# Where do the carriers sit? Notes on the swing of a recessed channel bottom

The standard swing formula for the bottom of a recessed access transistor lets the mobile electrons follow the surface potential exactly, as if they sat on the interface. I drop that one assumption here. Confinement keeps the electrons a small distance inside the semiconductor, where the gate moves the potential less, so the swing rises.

## Geometry and premises

The gate fills a trench whose bottom is part of a cylinder. Going outwards from the axis, I meet the gate up to $r_0-t_{ox}$, the oxide up to the interface radius $r_0$, and then a p-type semiconductor, depleted up to $r_d$. The acceptor density $N$ is uniform and the depletion edge is abrupt. The potential $\psi(r)$ is measured from the neutral body, $\psi_s=\psi(r_0)$, and $q>0$ is the elementary charge. Charges and capacitances are per radian of arc and per unit length along the axis. I write $V_T=kT/q$ and $L=\ln(r_d/r_0)$.

Further premises:

- The potential does not depend on the angle along the bottom arc.
- The arc limits the current, and its two ends are held at the source and drain quasi-Fermi levels. Source and body are at the same potential, and the drain voltage is fixed.
- The diffusivity does not depend on gate voltage.
- Mobile charge is left out of Poisson's equation, and there are no interface traps.

## The baseline

With $\psi=\psi'=0$ at $r_d$, Poisson's equation gives

$$\psi(r)=\frac{qN}{2\varepsilon_s}\left[r_d^2\ln\frac{r_d}{r}-\frac{r_d^2-r^2}{2}\right].$$

The surface field, counted positive outwards, and the magnitude of the depletion charge are

$$E_s=\frac{qN(r_d^2-r_0^2)}{2\varepsilon_s r_0},\qquad Q_d=\varepsilon_s r_0E_s .$$

When the gate voltage changes, $r_d$ moves. I differentiate both $Q_d$ and $\psi_s$ with respect to $r_d$:

$$\frac{dQ_d}{dr_d}=qNr_d,\qquad \frac{d\psi_s}{dr_d}=\frac{qN}{\varepsilon_s}r_dL .$$

Their quotient is the depletion capacitance $C_d=\varepsilon_s/L$. The oxide contributes $C_{ox}=\varepsilon_{ox}/\ln[r_0/(r_0-t_{ox})]$. Since $V_G=V_{FB}+\psi_s+Q_d/C_{ox}$, with $V_{FB}$ the flat-band voltage,

$$\frac{dV_G}{d\psi_s}=1+\frac{\varepsilon_s}{\varepsilon_{ox}}\frac{\ln[r_0/(r_0-t_{ox})]}{\ln(r_d/r_0)} .$$

**This is where the assumption enters.** To turn a derivative with respect to $\psi_s$ into a swing, I need the current as a function of $\psi_s$. The baseline takes $I\propto e^{\psi_s/V_T}$ with a constant prefactor. The swing $S=dV_G/d\log_{10}I$ is then

$$S_0=\ln(10)\,V_T\left\{1+\frac{\varepsilon_s}{\varepsilon_{ox}}\frac{\ln[r_0/(r_0-t_{ox})]}{\ln(r_d/r_0)}\right\}.$$

For a depletion width $W=r_d-r_0$ the planar counterpart has $t_{ox}/W$ in place of the ratio of logarithms. Because $\ln[r_0/(r_0-t_{ox})]>t_{ox}/r_0$ and $\ln(1+W/r_0)<W/r_0$, the curved value is the larger one at equal thicknesses.

## Dropping the assumption

I now give the electrons a wave function. The model has one isotropic band of mass $m$ and an impenetrable oxide. Only the lowest radial level is occupied, and its population follows Boltzmann statistics. Motion along the arc and the axis is free motion on a sheet of radius $r_0$.

Measured from the band edge at the interface, the potential energy is $U(r)=q[\psi_s-\psi(r)]$. Writing the radial wave function without angular momentum as $\chi(r)/\sqrt r$, I get

$$-\frac{\hbar^2}{2m}\left(\chi''+\frac{\chi}{4r^2}\right)+U\chi=E_0\chi,\qquad \chi(r_0)=0 .$$

I also set $\chi=0$ at a fixed outer radius inside the depletion layer.

The bottom of the subband lies at $-q\psi_s+E_0$ relative to the band edge in the body. The two-dimensional density of states, $m/(\pi\hbar^2)$ with spin, does not depend on gate voltage. The sheet density, and with it the current, therefore obeys

$$I\propto\exp\left(\frac{\psi_s-E_0/q}{V_T}\right).$$

The level $E_0$ itself rises as the gate steepens the well. Hence

$$S=\frac{S_0}{1-\dfrac1q\dfrac{dE_0}{d\psi_s}} .$$

The electrostatic factor in $S_0$ is unchanged, because mobile charge was left out of Poisson's equation.

### What the derivative means

The kinetic operator and the two walls stay fixed when the gate voltage changes, so the Hellmann–Feynman theorem applies: $dE_0/d\psi_s$ is the mean of $dU/d\psi_s$ in the state $\chi$. From the potential above,

$$\frac{d\psi(r)}{d\psi_s}=\frac{\ln(r_d/r)}{L}.$$

This is 1 at the interface and 0 at the depletion edge. It follows that

$$\frac1q\frac{dE_0}{d\psi_s}=\frac{\langle\ln(r/r_0)\rangle}{L}.$$

So the loss of gate control is the mean logarithmic depth of the electrons divided by the logarithmic depth of the depletion layer. Setting $r=r_0$ for all electrons makes it vanish and restores the baseline.

### First correction

Let $z=r-r_0$. To lowest order in $z/r_0$ and in the variation of the field across the electron layer, I use $\ln(r/r_0)\to z/r_0$, $U\to qE_sz$, and drop the term $\chi/4r^2$. With the length

$$\ell=\left(\frac{\hbar^2}{2mqE_s}\right)^{1/3}$$

and $\xi=z/\ell$, the radial equation becomes $-\chi''+\xi\chi=\epsilon\chi$, where primes now mean derivatives with respect to $\xi$ and $\epsilon=E_0/(qE_s\ell)$. For this uniform-field well I move the outer wall to infinity. The decaying solution is $\mathrm{Ai}(\xi-\epsilon)$, and the wall at $\xi=0$ requires $\mathrm{Ai}(-\epsilon)=0$. The lowest root is $\epsilon=\alpha$, with $\alpha=$ 2.3381. Thus

$$E_0=\alpha qE_s\ell\propto E_s^{2/3}.$$

The mean depth follows from the same theorem, now with the field as the parameter:

$$\bar z=\frac1q\frac{dE_0}{dE_s}=\frac{2E_0}{3qE_s}=\frac{2\alpha}{3}\,\ell .$$

The first correction is therefore

$$S\simeq S_0(1+\delta),\qquad \delta=\frac{\bar z}{r_0\ln(r_d/r_0)}=\frac{2\alpha}{3}\,\frac{1}{r_0\ln(r_d/r_0)}\left(\frac{\hbar^2}{2mqE_s}\right)^{1/3}.$$

I can reach $\delta$ by a second route. From $Q_d=\varepsilon_sr_0E_s$ and $C_d=\varepsilon_s/L$ I have $dE_s/d\psi_s=1/(r_0L)$. Multiplying by $dE_0/dE_s=q\bar z$ gives $dE_0/d\psi_s=q\bar z/(r_0L)$, in agreement with the first route.

Three consequences:

- The sign is fixed. Since $\bar z>0$, the swing increases.
- At fixed radii, $\delta$ contains no temperature. Both $S_0$ and the added swing $S_0\delta$ are then proportional to $T$.
- At fixed radii, $E_s\propto N$, so $\delta\propto(mN)^{-1/3}$.

For $r_0\to\infty$ at fixed $W$, $r_0L\to W$ and the correction becomes $\bar z/W$, the planar form.

## Size for a heavily doped channel

The depletion width is 20 nm and the temperature 300 K. Everything else is an assumed parameter of a model transistor: interface radius 20 nm, oxide thickness 5 nm, acceptor density 2 × 10¹⁸ cm$^{-3}$, relative permittivities 12 for the semiconductor and 4 for the oxide, and an electron mass of 0.9 free-electron masses. The results belong to this model.

The surface potential comes out as 0.768 V and the surface field as 0.0905 V/nm. The rest follows:

| Quantity | Value |
|---|---|
| Baseline swing $S_0$ | 134 mV per decade |
| Lowest level $E_0/q$ | 164 mV |
| Mean depth $\bar z$ | 1.21 nm |
| Effective depletion length $r_0L$ | 13.9 nm |
| Relative correction $\delta$ | 8.73 % |
| Added swing $S_0\delta$ | 11.7 mV per decade |
| Corrected swing $S_0(1+\delta)$ | 145 mV per decade |

I check two premises with these numbers. In the uniform-field well, the second level has a Boltzmann population of 0.861 % of the first. With an assumed intrinsic density of 10¹⁰ cm$^{-3}$, and the three-dimensional density of states of the same band in the body, the mobile sheet charge at the source end is a fraction 5.2 × 10⁻⁸ of the depletion charge per interface area. The model is thus in weak inversion, and leaving mobile charge out of Poisson's equation is consistent.

### Against the full radial well

To test the expansion, I solve the radial equation by finite differences with the full logarithmic potential and the $1/4r^2$ term. The outer wall is at an assumed depth of 8 nm. I shift $r_d$ slightly up and down, take the changes of $V_G$, $\psi_s$ and $E_0$, and form the swing directly from them.

This gives 146 mV per decade, which is 1.18 mV per decade above the first-order result. The derivative $(1/q)\,dE_0/d\psi_s$ is 8.77 %, to be compared with $\delta=$ 8.73 %. Keeping the quotient $S_0/(1-\delta)$ instead of expanding it gives 146 mV per decade.

### What curvature does to the correction

I compare with a planar channel of the same doping, oxide thickness and depletion width. Its surface field is $qNW/\varepsilon_s$, whereas

$$E_s=\frac{qNW}{\varepsilon_s}\left(1+\frac{W}{2r_0}\right).$$

The stronger field at the curved bottom pulls the electrons closer to the interface, which lowers $\bar z$. Against that, $r_0L<W$, so a given depth costs more gate control. In this model the second effect wins: the planar correction is 6.93 %, or 7.22 mV per decade on a baseline of 104 mV per decade. The curved bottom has both the larger baseline swing and the larger correction.

The plot below shows the baseline swing $S_0$ and the first-order corrected swing $S_0(1+\delta)$ against the interface radius, with the depletion width held at 20 nm, the oxide thickness at 5 nm, the doping at 2 × 10¹⁸ cm$^{-3}$ and the temperature at 300 K; the permittivities and the mass also keep their values from above. Both swings rise as the radius shrinks, and the gap between them, the added swing $S_0\delta$, widens. Towards large radii the two curves approach their planar values, drawn as horizontal lines.

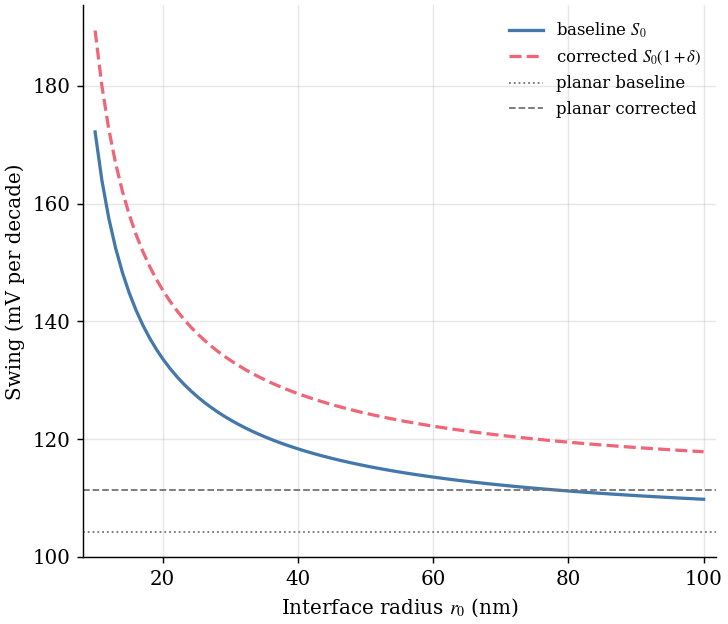

The assumption that electrons sit on the interface therefore hides a second curvature penalty. The first is the capacitance ratio in $S_0$. The second is the steep logarithmic fall of gate control between the interface and the electrons' mean depth.